\section*{Does the oxygen share of a Czochralski crystal depend on argon pressure?}

I am estimating how much of the oxygen dissolved from a silica crucible ends up in a silicon crystal. My model has a well-mixed melt whose volume is held constant by feeding oxygen-free silicon. At steady state I get
\begin{equation}
f_0=\frac{k_0 v A_x}{k_0 v A_x+k_s A_s},
\end{equation}
where $v$ is the growth rate, $A_x$ the crystal cross-section, $A_s$ the free melt surface, $k_0$ the segregation coefficient and $k_s$ the evaporation coefficient. The rest of the oxygen leaves as SiO.

The argon pressure does not appear. My run is at 100 kPa, a high pressure chosen to suppress evaporation. The crystal diameter is 200 mm, the inner crucible diameter is 600 mm, and the growth rate is 0.02 mm/s. Which assumption removes the pressure, and how much does it matter here?

\subsection*{Answer}

The formula assumes that the melt surface is kept free of oxygen, which requires the gas touching it to be free of SiO. Without that assumption, the first correction raises the crystal's share by the fraction $\beta(1-f_0)$, where $\beta$ is proportional to argon pressure. For the model parameters below, this is a rise of 65.8 percent at your pressure.

\textbf{Where the assumption enters}

Let $C$ be the number of oxygen atoms per volume in the bulk melt, and $C_i$ the value in the melt right at the free surface. I define $k_0$ as the ratio of oxygen atoms per volume in the solid to those in the adjacent melt. The melt next to the crystal has the bulk concentration $C$, so the crystal takes up $k_0vA_xC$ atoms per time.

Oxygen reaches the free surface through a melt-side layer with transfer coefficient $k_s$. Each SiO molecule removes one oxygen atom. If the crucible supplies $N$ atoms per time, the steady balance is
\begin{equation}
N=k_0vA_xC+k_sA_s(C-C_i).
\end{equation}
Setting $C_i=0$ and dividing the crystal uptake by $N$ gives your $f_0$. The pressure disappears at this step, because $C_i$ is the quantity that connects the melt to the gas.

\textbf{Putting the gas back}

Keep the melt model and add a flat, isothermal gas film of thickness $\delta$. Its outer edge is swept free of SiO, and SiO moves through it by diffusion alone, dilute in argon and without reaction or condensation. At the melt surface, take local equilibrium with a linear partition law,
\begin{equation}
c_g=HC_i,
\end{equation}
where $c_g$ is the number of SiO molecules per volume of gas and $H$ is a dimensionless constant at fixed temperature.

In steady state the flux $J$ per area is the same at every height in the film. Integrating Fick's law from the surface, where the concentration is $c_g$, to the outer edge, where it is zero, gives
\begin{equation}
c_g=\int_0^\delta \frac{J}{D}\,dz=\frac{J\delta}{D},
\qquad J=\frac{D}{\delta}HC_i.
\end{equation}
For a dilute gas at fixed temperature, the diffusion coefficient varies inversely with total pressure, $D=D_r p_r/p$, where $D_r$ is its value at a reference pressure $p_r$.

The melt-side and gas-side fluxes must agree:
\begin{equation}
k_s(C-C_i)=\frac{HD}{\delta}C_i.
\end{equation}
Define the ratio of gas-side to melt-side resistance as
\begin{equation}
\beta=\frac{k_s\delta}{HD}=\frac{k_s\delta\,p}{HD_rp_r}.
\end{equation}
Solving for the surface concentration and the flux gives
\begin{equation}
C_i=\frac{\beta}{1+\beta}\,C,
\qquad
J=\frac{k_s}{1+\beta}\,C.
\end{equation}
The gas film therefore divides the evaporation coefficient by $1+\beta$. The crystal's share becomes
\begin{equation}
f=\frac{k_0vA_x}{k_0vA_x+k_sA_s/(1+\beta)}
=f_0\,\frac{1+\beta}{1+\beta f_0}.
\end{equation}
Your formula is the limit $\beta\to0$. In the opposite limit, $\beta\to\infty$, evaporation is blocked and $f\to1$.

\textbf{The first correction}

Expanding to first order in $\beta$ gives
\begin{equation}
f\simeq f_0\left[1+\beta(1-f_0)\right].
\end{equation}
The factor $1-f_0$ is the share that evaporates in the original model, and that is the part the gas film can hold back.

The complete relative change is
\begin{equation}
\frac{f-f_0}{f_0}=\frac{\beta(1-f_0)}{1+\beta f_0}.
\end{equation}
The first-order change is thus larger than the complete change by the factor $1+\beta f_0$. Its accuracy is governed by the product $\beta f_0$, so a small $f_0$ can keep it accurate even when $\beta$ itself is not small.

\textbf{Size in your run}

Your diameters and growth rate fix the geometry, with $A_s$ the flat ring between crystal and crucible. The remaining inputs are assumed model parameters:
\begin{itemize}
\item assumed segregation coefficient $k_0$: 1
\item assumed melt-side coefficient $k_s$: 0.2 mm/s
\item assumed partition constant $H$: 0.02
\item assumed gas diffusion coefficient $D_r$: 30 cm$^2$/s at an assumed reference pressure $p_r$ of 10 kPa
\item assumed film thickness $\delta$: 20 mm
\end{itemize}
I hold $k_s$, $H$ and $\delta$ fixed when the pressure changes. The results are therefore those of this model run.

The original formula gives $f_0$ = 1.23 percent. At 100 kPa the resistance ratio is $\beta$ = 0.667, so the evaporation coefficient drops to 60 percent of its value without gas resistance.

The first-order formula gives a share of 2.05 percent, and the complete expression gives 2.04 percent. The corresponding relative increases over $f_0$ are 65.8 percent and 65.3 percent. The first correction exceeds the complete one by 0.82 percent of the latter.

For comparison, at 2 kPa the same model has $\beta$ = 0.0133, and the complete relative increase is 1.32 percent. The assumption of an SiO-free surface thus costs far less at the lower pressure, because $\beta$ is proportional to $p$.

With the gas film included, the crystal's share $f$ climbs almost linearly with argon pressure, whereas your formula gives the same $f_0$ at every pressure. Both shares are plotted against $p$ for your diameters and growth rate, with $k_s$ = 0.2 mm/s, $H$ = 0.02, $\delta$ = 20 mm and the other model parameters held at the values listed above. The two nearly meet at the low-pressure end, and at your pressure the gap has grown to 0.81 percentage points.

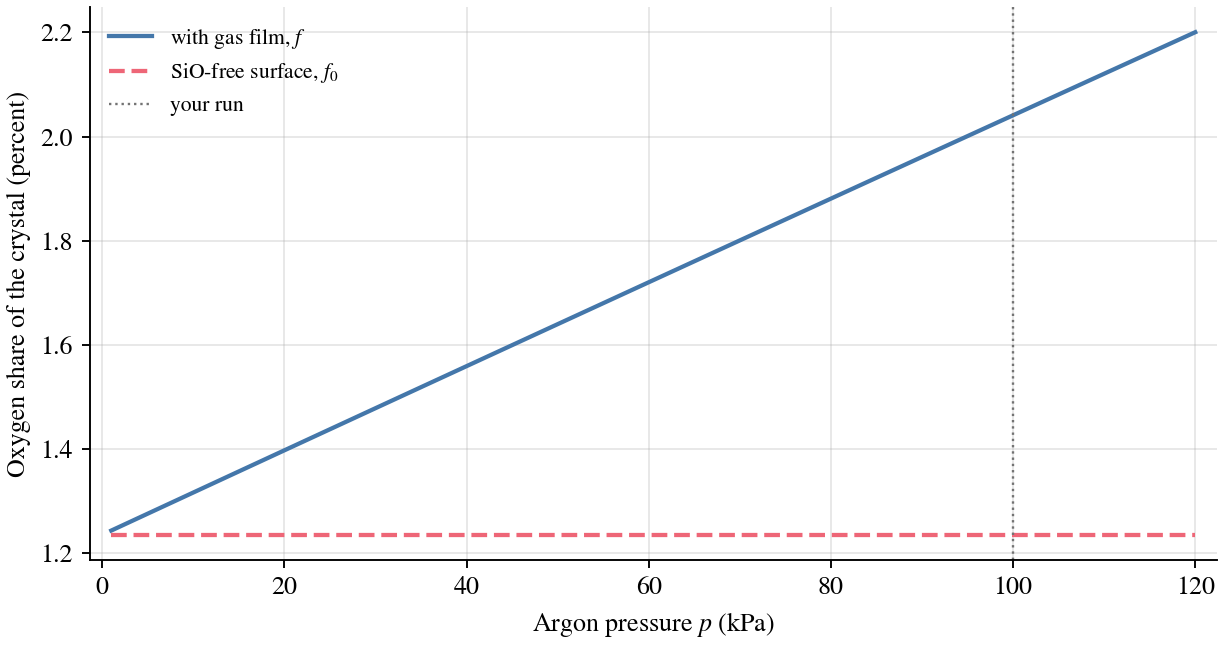

\textbf{What ``suppressed evaporation'' means here}

A lower evaporation coefficient need not mean an equally lower evaporation rate. Suppose the crucible supply $N$ is the same with and without gas resistance. Since the crystal uptake is $fN=k_0vA_xC$, the melt concentration changes by
\begin{equation}
\frac{C}{C_0}=\frac{f}{f_0},
\end{equation}
where $C_0$ is the concentration for $C_i=0$. In your run this ratio is 1.65. The crystal's oxygen concentration, $k_0C$, rises by the same factor.

Meanwhile, the share leaving as SiO changes from 98.8 percent to 98.0 percent. The melt becomes richer in oxygen until the weakened evaporation path again carries away what the crystal does not take. At fixed supply, the pressure therefore has a much larger relative effect on the crystal's oxygen content than on the total SiO output.